# Open sheets and the compensation count

## The count

**Lecturer:** Take a model wiring metal, treated as a bulk crystal. Its primitive cell is a cube of assumed edge $a=$ 0.4 nm and volume $\Omega=a^3$, and it holds an assumed $Z=$ 4 conduction electrons. Each band is doubly degenerate in spin. I write $e>0$ for the elementary charge, $\nu$ for carriers per cell and $n=\nu/\Omega$ for carriers per volume. A region of volume $V$ in the Brillouin zone, whose volume is $V_{BZ}=(2\pi)^3/\Omega$, then holds $\nu=2\,(V/V_{BZ})$ states per cell.

**Student:** And for a band that I call a hole band, I count the empty region?

**Lecturer:** Yes. A full band holds two electrons per cell, an electron band $i$ holds $\nu_i$, and a hole band $j$ with $\nu_j$ empty states holds $2-\nu_j$. Adding them gives

$$Z=2\cdot N_{full}+\sum_{i}\nu_i+\sum_{j}(2-\nu_j).$$

With $\nu_e=\sum_i\nu_i$ and $\nu_h=\sum_j\nu_j$ this becomes

$$\nu_e-\nu_h=Z-2\,(N_{full}+N_{hole}),$$

where $N_{hole}$ is the number of partly filled bands counted as hole bands.

**Student:** So an odd $Z$ rules out $\nu_e=\nu_h$, because the right side is odd.

**Lecturer:** With spin-degenerate bands, yes. An even $Z$ permits equality without enforcing it.

## The model bands

**Lecturer:** Band 1 is full. Band 2 is full except for a spherical hole pocket centred on the zone corner, with an assumed $\nu=$ 0.3 holes per cell and an assumed isotropic mass $m_2=m_e$. Band 3 has the assumed dispersion

$$\varepsilon=-2t\cos(k_xa),\qquad t=\text{0.4 eV}.$$

The electron balance fixes its content: $4-2-(2-\nu)=\nu$ electrons per cell. The offset between the bands is chosen to match.

**Student:** Then the occupied states of band 3 form a slab, $|k_x|<k_F$. It fills the fraction $k_Fa/\pi$ of the zone, so $\nu=2k_Fa/\pi$ and $k_F=\pi\nu/(2a)$.

**Lecturer:** Right. The hole sphere has radius $K=(3\pi^2\nu)^{1/3}/a$. Since $(K+k_F)a=$ 2.54 is less than $\pi$, the sphere and the slab do not overlap. The field $B=$ 10 T points along $z$, and both bands have the assumed relaxation time $\tau=$ 10 ps. Carriers follow semiclassical motion without passing between bands, the electric field is weak, and the Fermi function is a step.

**Student:** What are the conventions for transport?

**Lecturer:** In the $xy$ plane, $\mathbf J=\sigma\mathbf E$ and $\rho=\sigma^{-1}$. The Hall coefficient is $R_H=E_y/(J_xB)$ at $J_y=0$, so $R_H=\rho_{yx}/B$, which is positive for holes alone.

## A wrong attempt

**Lecturer:** Put your attempt on the board under the heading "wrong", because one of its lines fails.

**Student:** I'll defend it line by line.

> **WRONG ATTEMPT**
>
> **Line 1.** The holes of band 2 obey $m_2\mathbf v/\tau=e(\mathbf E+\mathbf v\times\mathbf B)$. With $\mu_2=e\tau/m_2$ and $u=\mu_2B$,
>
> $$\sigma^{(2)}=\frac{ne}{B}\,\frac{u}{1+u^2}\begin{pmatrix}1&u\\-u&1\end{pmatrix}.$$
>
> **Line 2.** At $B=0$ band 3 conducts along $x$ with
>
> $$\sigma_3=2e^2\tau\int\frac{d^3k}{(2\pi)^3}\,v_x^2\,\delta(\varepsilon-\varepsilon_F)=\frac{2e^2\tau v_F}{\pi\hbar a^2}=\frac{ne^2\tau}{m_3},\qquad m_3=\frac{\hbar k_F}{v_F},$$
>
> where $v_F=(2ta/\hbar)\sin(k_Fa)$. Set $\mu_3=e\tau/m_3$ and $w=\mu_3B$.
>
> **Line 3.** The occupied slab surrounds the zone centre, so band 3 is an electron band. Its carriers circle as electrons, and
>
> $$\sigma^{(3)}=\frac{ne}{B}\,\frac{w}{1+w^2}\begin{pmatrix}1&-w\\w&1\end{pmatrix}.$$
>
> **Line 4.** The count gives $\nu_e-\nu_h=4-2(1+1)=0$, so the metal is compensated. Adding the tensors and inverting,
>
> $$\frac{\rho_{xx}(B)}{\rho_{xx}(0)}=1+uw,\qquad R_H=\frac{1}{ne}\,\frac{u-w}{u+w}.$$

**Student:** The numbers are $m_3=$ 0.618 $m_e$, $u=$ 17.6 and $w=$ 28.5. For current along $x$ the resistivity rises by a factor of 502, and $R_H$ is −3.14 × 10⁻¹⁰ m³/C.

## The symptom

**Lecturer:** Call band 3 a hole band instead. What does the count say?

**Student:** Its empty states number $2-\nu$ per cell. Then $\nu_e=0$ and $\nu_h=\nu+(2-\nu)=$ 2. The formula gives $\nu_e-\nu_h=Z-2(1+2)=$ -2, so it is satisfied again.

**Lecturer:** It has to be. Relabelling a band that holds $\nu$ electrons takes $\nu$ from $\nu_e$ and adds $2-\nu$ to $\nu_h$. The left side falls by two, and so does the right side. Now use the high-field rule for closed orbits, $R_H=1/[(n_h-n_e)e]$.

**Student:** That is $\Omega/(2e)=$ 2.00 × 10⁻¹⁰ m³/C. It is positive, and my value was negative.

**Lecturer:** No electron has moved between your two answers. The Hall voltage has changed sign because a word was changed. That is the symptom.

**Student:** Then I reject the hole label. The occupied slab contains the zone centre, and the empty one does not.

**Lecturer:** The choice of zone centre cannot matter. Draw the bands in the repeated zone. Occupied and empty slabs alternate along $k_x$, and each extends without end along $k_y$ and $k_z$. Neither kind encloses the other.

## The faulty line

**Student:** So you blame line 3. But look at the motion. On the plane $k_x=+k_F$ the state moves up in $k_y$, and on $k_x=-k_F$ it moves down. Up one side and down the other is a loop.

**Lecturer:** Write the equation of motion at $\mathbf E=0$, $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$, by components:

$$\hbar\dot k_x=-e v_yB=0,\qquad \hbar\dot k_y=e v_xB.$$

Band 3 has $v_y=0$, so $k_x$ stays fixed. A state on one plane has no path to the other, and your loop lacks both of its ends.

**Student:** Still, after $k_y$ has advanced by $2\pi/a$ the state is equivalent to the one it started from. That is periodic motion, so I may call it closed.

**Lecturer:** Periodic in the reduced zone, yes, but a closed orbit returns to the same $\mathbf k$ in the repeated zone. The difference shows in the velocity. On a closed orbit the mean of $\dot{\mathbf k}$ vanishes, and by the equation of motion so does the mean velocity perpendicular to $\mathbf B$. Here $v_x$ keeps the value $+v_F$ or $-v_F$ throughout. The carrier runs along $x$ until it scatters.

**Student:** And line 3 gave it a velocity that turns.

**Lecturer:** That is the fault. "Electron" and "hole" name closed orbits, around occupied or around empty states. An open orbit encloses neither, so this sheet has no such character, and the tensor in line 3 has no basis.

## The mended derivation

**Student:** Before I give up the rule for $R_H$, show me where it needs closed orbits.

**Lecturer:** Restore a weak electric field in the plane:

$$\hbar\dot k_x=-e(E_x+v_yB),\qquad \hbar\dot k_y=-e(E_y-v_xB).$$

Let scattering be rare, so that each state completes many orbits between collisions. If the orbits are closed, $\mathbf k$ stays bounded and the long-time means of $\dot k_x$ and $\dot k_y$ vanish. Hence

$$\bar v_x=\frac{E_y}{B},\qquad \bar v_y=-\frac{E_x}{B}.$$

In an electron band each occupied state has this drift, which contributes $-n_eeE_y/B$ to $J_x$.

**Student:** And in a hole band the orbits of the empty states are all closed. A full band carries no current, so the occupied states carry minus what the empty ones would. The contribution is $+n_heE_y/B$.

**Lecturer:** Together, $\sigma_{xy}=-\sigma_{yx}=(n_h-n_e)e/B$ to leading order, and the drift puts no term of order $1/B$ on the diagonal. For $n_h\ne n_e$ inversion gives

$$R_H=\frac{1}{(n_h-n_e)\,e}.$$

The step that used closed orbits was the vanishing mean of $\dot{\mathbf k}$. In band 3 the mean of $\dot k_y$ is not zero.

**Student:** Then I need another route to the conductivity of band 3.

**Lecturer:** Use the steady Boltzmann equation with relaxation time $\tau$. Write the distribution as $f_0+g$, with $g$ linear in $\mathbf E$:

$$-\frac{e}{\hbar}\,\mathbf E\cdot\nabla_{\mathbf k}f_0-\frac{e}{\hbar}\,(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}g=-\frac{g}{\tau}.$$

In band 3, $f_0$ depends on $k_x$ alone, and $\mathbf v\times\mathbf B$ points along $k_y$. Try a $g$ that depends on $k_x$ alone.

**Student:** The magnetic term drops out, because $g$ does not vary along $k_y$. What remains is $g=e\tau E_xv_x\,\partial f_0/\partial\varepsilon$. The field $E_y$ does not appear, since $f_0$ has no slope along $k_y$.

**Lecturer:** The current is

$$J_x=-2e\int\frac{d^3k}{(2\pi)^3}\,v_xg=\sigma_3E_x,\qquad J_y=0,$$

with the $\sigma_3$ of your line 2, which was correct. So line 3 is replaced by

$$\sigma^{(3)}=\frac{ne}{B}\begin{pmatrix}w&0\\0&0\end{pmatrix}.$$

**Student:** I add the hole tensor:

$$\sigma=\frac{ne}{B}\begin{pmatrix}\dfrac{u}{1+u^2}+w&\dfrac{u^2}{1+u^2}\\ -\dfrac{u^2}{1+u^2}&\dfrac{u}{1+u^2}\end{pmatrix}.$$

Apart from the factor $(ne/B)^2$ its determinant is $u(u+w)/(1+u^2)$. Inversion gives

$$\rho_{xx}=\frac{B}{ne}\,\frac{1}{u+w},\qquad \rho_{yx}=\frac{B}{ne}\,\frac{u}{u+w}.$$

**Lecturer:** Both $u$ and $w$ are proportional to $B$, so $\rho_{xx}$ does not depend on the field. The Hall coefficient is

$$R_H=\frac{1}{ne}\,\frac{u}{u+w}=\frac{1}{ne}\,\frac{m_3}{m_2+m_3}.$$

**Student:** Masses in a Hall coefficient, even at high field? I expected carrier counts.

**Lecturer:** At high field the counts alone sufficed when all orbits were closed and $n_h\ne n_e$. Here the open sheet carries part of $J_x$ without adding to $\sigma_{xy}$, and the masses settle its share. Check a limit: as $t\to0$, $v_F\to0$ and $w\to0$, and $R_H$ becomes $1/(ne)$, the value for the hole pocket alone.

## The size of the error

**Student:** Let me compare, for current along $x$.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $\rho_{xx}(B)/\rho_{xx}(0)$ | 502 | 1 |
| $R_H$ in m³/C | −3.14 × 10⁻¹⁰ | 5.09 × 10⁻¹⁰ |

**Lecturer:** The attempt overstates the resistivity in the field by the factor $1+uw$. Its Hall coefficient is off by

$$R_H^{wrong}-R_H=-\frac{1}{ne}\,\frac{w}{u+w},$$

which relative to the mended value is $-w/u=$ −1.62. Because $w>u$ in this model, the sign comes out wrong as well.

**Student:** The hole label at least had the right sign.

**Lecturer:** The mended value is 2.55 times $\Omega/(2e)$. Neither label repairs the other.

**Student:** Does any growth with field survive?

**Lecturer:** Send the current along $y$. The same inversion gives

$$\frac{\rho_{yy}(B)}{\rho_{yy}(0)}=1+\frac{u^2w}{u+w}=\text{192}.$$

The open carriers move along $x$. With $J_y$ imposed and $J_x=0$, their current along $x$ must cancel the Hall current of the holes.

Inverting the summed tensor gives the two mended resistivity ratios, plotted here against $B$ beside the wrong attempt's ratio for current along $x$, with $a=$ 0.4 nm, $\nu=$ 0.3, $t=$ 0.4 eV, $m_2=m_e$ and $\tau=$ 10 ps held fixed. For current along $x$ the mended ratio stays at 1 while the wrong one climbs. The growth that survives belongs to current along $y$, and it stays below the wrong curve.

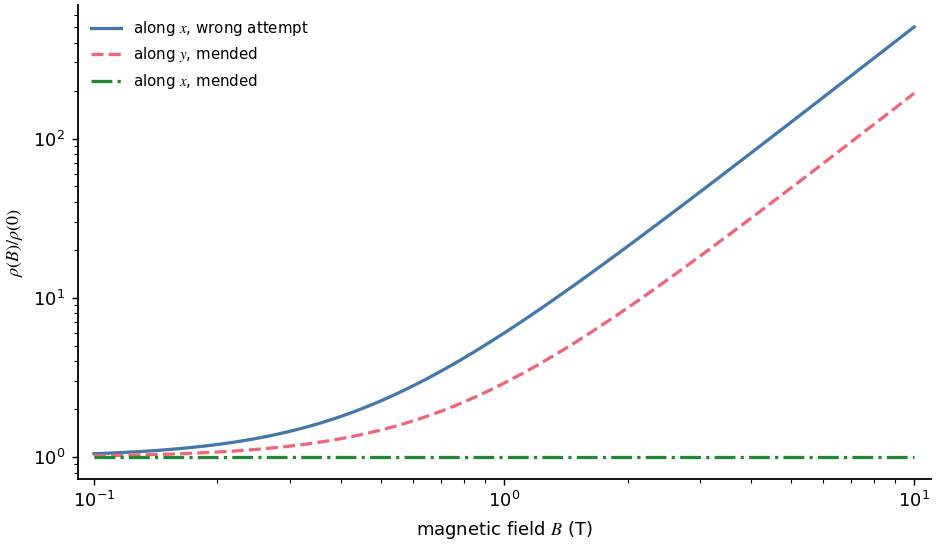

**Student:** One more objection. Your planes are perfectly flat. Add hopping along $y$, and the sheet will bend until it has a character.

**Lecturer:** Test it with $\varepsilon=-2t\cos(k_xa)-2t'\cos(k_ya)$ and $t'>0$. On the Fermi contour

$$\cos(k_xa)=-\frac{\varepsilon_F+2t'\cos(k_ya)}{2t}.$$

If $|\varepsilon_F|+2t'<2t$, the right side lies strictly between $-1$ and $1$ for every $k_y$. One branch then keeps $0<k_xa<\pi$, where $v_x>0$ and $k_y$ rises without turning back. The orbit is still open, and the sheet still has no label. The tensor for flat planes does not carry over to it, though, since now $v_y\ne0$.

**Student:** And tilting the field away from $z$, with flat planes?

**Lecturer:** An orbit lies where a plane perpendicular to $\mathbf B$ cuts the Fermi surface. Two planes that are not parallel meet in a straight line, which is open. If $\mathbf B$ points along $x$, then $\mathbf v\parallel\mathbf B$ and $\mathbf k$ does not move at all. No field direction gives this sheet a closed orbit.

**Student:** Then what is left of "compensated"?

**Lecturer:** The volumes: band 3 has as many occupied states as band 2 has empty ones, and $Z=4$ requires that. To pass from volumes to a Hall coefficient, first follow the orbits on each sheet for the chosen field direction. Where they close, assign the character; where a sheet has open orbits, leave it unlabelled. If all orbits close and $n_h\ne n_e$, the count gives the high-field $R_H$. Otherwise compute the full conductivity tensor of every sheet, add them and invert the sum.